A wrong argument, annotated: "a well that binds on a nanotube also binds an s wave in three dimensions"

1. On the model. An electron in one parabolic subband of a semiconducting carbon nanotube has effective mass m and a real envelope ψ(x) along the axis. Energies count from the band edge; other subbands and valleys are left out. A neutral defect is modelled by V = −V₀ for |x| < a and V = 0 outside. The assumed parameters are m = 0.1 mₑ, V₀ = 0.2 eV and a = 0.5 nm. Integrals over x cover the whole line, and those over r run from 0 to ∞. Define

I = ∫V dx, W = mI²/(2ħ²), g = 2mV₀a²/ħ².

Here I = −2V₀a and g = 0.131.

2. The wrong attempt. Put the same profile, now a sphere of radius a, in a three-dimensional host with the same mass. For an s wave Ψ = u(r)/(√(4π) r), the Schrödinger equation reads −(ħ²/2m)u″ + Vu = Eu, which looks one-dimensional. So borrow the normalised trial u = √(2k) exp(−kr), with k > 0:

E(k) = ∫[(ħ²/2m)u′² + Vu²] dr = ħ²k²/(2m) − V₀[1 − exp(−2ka)]. (1, wrong for s waves)

For small ka this becomes ħ²k²/(2m) + kI, whose minimum is −W. The wrong conclusion is that every spherical well binds, a weak one at −W, here −26.2 meV. Minimising (1) without expansion gives a supposed upper bound of −21.1 meV.

3. The symptom. Solve the spherical well directly. A level E = −ħ²κ²/(2m) has u ∝ sin(zr/a) inside and u ∝ exp(−κr) outside, with z and κ positive and z² + (κa)² = g. Matching u′/u at r = a gives

z cot z = −κa.

The left side is non-negative for 0 < z ≤ π/2, so binding requires g > π²/4. Our g is smaller. There is no level beneath the supposed upper bound.

4. The faulty line. It is (1), which takes (ħ²/2m)∫u′² dr for the kinetic energy. In fact 4πr²|∇Ψ|² = (u′ − u/r)² = u′² − (u²/r)′. The total derivative leaves a surface term, and for the borrowed trial the kinetic energy outside a radius ε is

(ħ²/2m)(k² + 2k/ε) exp(−2kε).

This diverges as ε → 0. Finite kinetic energy demands u(0) = 0, so s waves correspond to the odd states of the symmetric well on the line. The borrowed trial is half of an even function.

5. Mended, on the line: existence. Let V be bounded, absolutely integrable and vanishing at infinity, with I < 0. The normalised trial ψ = √k exp(−k|x|) is continuous with square-integrable slope, and no condition applies at the origin. Its energy is

E(k) = ħ²k²/(2m) + k∫V exp(−2k|x|) dx. (2)

By dominated convergence E(k)/k → I as k → 0, so E(k) < 0 for small enough k. The continuum starts at zero, and the variational principle therefore guarantees a bound ground state, E₀ < 0. For the square well, (2) equals the right side of (1): that calculation belongs to the tube.

6. Mended, on the line: the weak limit. An upper bound does not fix a limit, so a lower bound is needed too. Suppose further that V ≤ 0 and that J = ∫|xV| dx is finite. For any normalised ψ put p² = ∫ψ′² dx. Integrating (ψ²)′ from both ends to x and using the Cauchy–Schwarz inequality gives ψ(x)² ≤ ∫|ψψ′| dx ≤ p. The energy is thus at least ħ²p²/(2m) − |I|p ≥ −W.

For the upper bound, insert exp(−2k|x|) ≥ 1 − 2k|x| into (2) and choose k = m|I|/ħ². Together,

−W ≤ E₀ ≤ −W(1 − 4mJ/ħ²).

Scaling V down at fixed shape sends J to zero, so the ratio of E₀ to −mI²/(2ħ²) tends to 1.

7. Mended, in three dimensions. The admissible trial u = 2√(k³) r exp(−kr) has kinetic energy ħ²k²/(2m), but its potential energy at small k is −4V₀(ka)³/3. Spreading it out now weakens the attraction faster than the kinetic cost.

To cover all trials, note that u(0) = 0 and Cauchy–Schwarz give u(r)² ≤ r∫u′² dr. Hence

E ≥ (ħ²/2m)(1 − B)∫u′² dr, with B = (2m/ħ²)∫r|V| dr.

No s wave is bound if B < 1. Here B = g/2 = 0.0656. Higher angular momenta add a positive centrifugal term and are unbound too.

8. The size of the error. On the tube the ground state is proportional to cos(zx/a) inside the well, so z tan z = κa, again with z² + (κa)² = g. The model gives

Tube, matching condition: E₀ = −22.4 meV
Tube, minimum of (2): −21.1 meV
Tube, weak limit −W: −26.2 meV
Sphere, wrong bound from (1): −21.1 meV
Sphere, mended: no level, spectrum starting at 0

The slip credits the sphere with at least 21.1 meV of binding, and all of it is spurious. To reach its threshold g = π²/4, the sphere would have to be 18.8 times deeper. The model defect traps an electron on the nanotube because the motion there is one-dimensional.

The plot below shows the lowest energy in units of V₀, which depends only on g, for the tube and the sphere, together with the common minimum of (1) and (2). That minimum lies above the tube's level, as an upper bound must, but below the bottom of the sphere's spectrum, so it is no upper bound there. The tube binds at every g, whereas the sphere's spectrum starts at zero until g = π²/4, far beyond the model's g = 0.131.

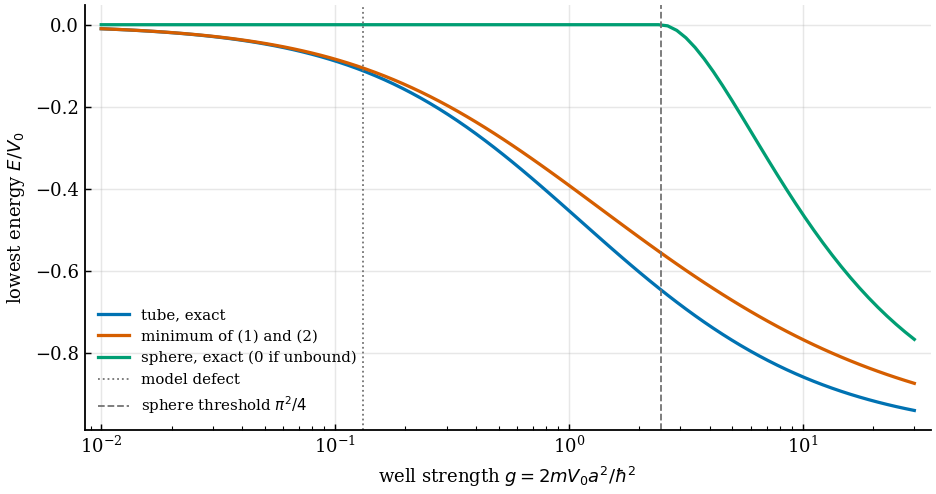

